DESTRUCTIVE INTERFERENCE IN ALTERNANT BRIDGES, AND AZULENE AS COUNTEREXAMPLE

1. Conventions

Hückel bridge, orthonormal site orbitals, real hops:
H = α·1 + βA, with β < 0. A_rs is the hop between sites r and s in units of β; A_rr = 0.

Green function: G(E) = (E − H)⁻¹. If A has no zero eigenvalue,
G(α) = −(βA)⁻¹ = A⁻¹/|β|.

A donor level at α couples to site r with V_D, an acceptor level at α to site s with V_A; there is no direct donor–acceptor hop. Eliminating the bridge amplitudes at E = α leaves the effective coupling
V_eff = V_D V_A G_rs(α).

2. General statement

Alternant bridge: the sites split into two sublattices, and every hop joins one sublattice to the other. Let S be diagonal, +1 on one sublattice and −1 on the other. Then SAS = −A.

• Pairing: if Ac = xc, then A(Sc) = −x(Sc).
• Inverting SAS = −A gives SA⁻¹S = −A⁻¹. For r, s on the same sublattice S_r S_s = 1, so G_rs(α) = −G_rs(α) = 0.
• Size: S = −ASA⁻¹ gives tr S = −tr S = 0. The sublattices are equally large, so two different sites on one sublattice require at least four sites in all.

3. Smallest model: chain 1–2–3–4

All hops equal β. Sublattices {1, 3} and {2, 4}. Solving A₀B = 1 column by column gives B = A₀⁻¹:
B₁₂ = B₃₄ = 1, B₁₄ = −1, and all other elements with r ≤ s are zero. B is symmetric.

So G₂₄(α) = 0. The same zero from the levels x_k = 2cos(kπ/5), k = 1…4, with orbitals c_j = √(2/5) sin(jkπ/5): the terms c₂c₄/x_k are
0.138, −0.362, 0.362, −0.138.
Levels k and 5 − k are paired, and their terms cancel.

Now break alternation: add a hop λβ between sites 1 and 3, with λ > 0. This closes a three-membered ring. Write the addition as W, with W₁₃ = W₃₁ = λ. Because B₁₁ = B₁₃ = B₃₃ = 0, WBW = 0, and therefore
(A₀ + W)(B − BWB) = 1.
The inverse is B − BWB, linear in λ. Its elements are
(A⁻¹)_rs = B_rs − λ(B_r1 B_3s + B_r3 B_1s).

Results:
• G₂₄(α) = −λ/|β|: the zero is lifted.
• G₁₃(α) = 0: the zero survives between the very sites that the new hop joins.

Numbers: assumed β = −2.5 eV and V_D = V_A = 0.1 eV. Between sites 2 and 4, V_eff is 0 for λ = 0 and −4.00 meV for λ = 1.

4. Benzene: the alternant reference

For a ring of N = 4n + 2 sites, numbered in order, with equal hops β,
B_rs = ½ sin(π|r − s|/2).
Check: the two neighbours of site r contribute terms that cancel for r ≠ s and add to 1 for r = s; N = 4n + 2 makes this hold across the closure of the ring as well.

For N = 6, with the same assumed parameters:
• ortho: G = +1/(2|β|), V_eff = 2.00 meV
• meta: G = 0, V_eff = 0
• para: G = −1/(2|β|), V_eff = −2.00 meV

5. Azulene: the non-alternant counterexample

Model: ring of N = 10 plus a bond between ring sites 1 and 5, all hops β. The bond makes a five- and a seven-membered ring. Sites 2, 3, 4 are azulene positions 1, 2, 3; sites 6 to 10 are positions 4 to 8.

Sites 1 and 5 lie on the same sublattice of the ten-ring, so the step of section 3 applies with λ = 1:
(A⁻¹)_rs = B_rs − (B_r1 B_5s + B_r5 B_1s).

Consequences, by ring sublattice:
• Both sites odd: G = 0, as in the ring. Example: positions 5 and 7.
• One odd, one even: G as in the ring, of size 1/(2|β|).
• Both even and different: B_rs = 0, and the added term decides.
  – positions 1 and 3: G = −1/(2|β|)
  – positions 4 and 6, or 6 and 8: G = +1/(2|β|)
  – positions 4 and 8: G = −1/(2|β|)
  – one of positions 1, 3 with one of 4, 6, 8: G = 0

For positions 1 and 3 the assumed parameters give V_eff = −2.00 meV, the same size as for ortho or para benzene.

6. Comparison

Alternation with no zero mode is sufficient for the same-sublattice zeros. Azulene's 1,3 pair shows that they can be lost without alternation; its 5,7 pair shows that a zero does not require an alternant bridge.

|β|G_rs(E) is plotted against (E − α)/|β| for meta benzene and for the 1,3 and 5,7 pairs of azulene, with all hops equal to β. At E = α the curves for meta benzene and azulene's 5,7 pair pass through zero, while the curve for the 1,3 pair lies at −1/2.

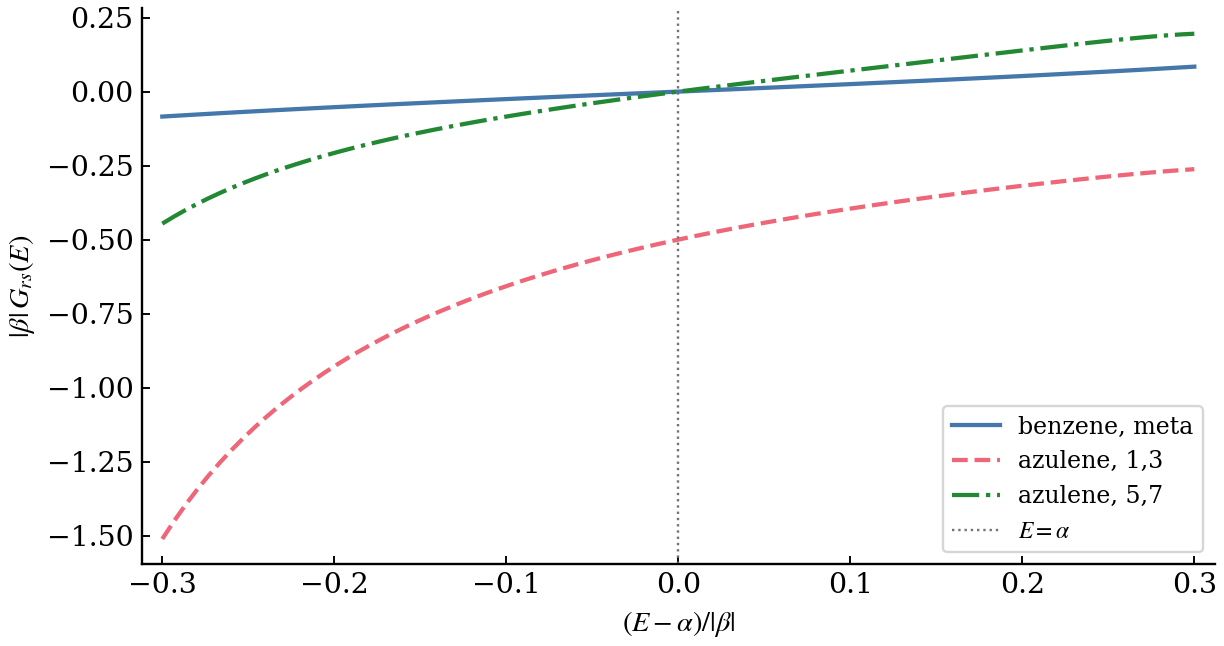

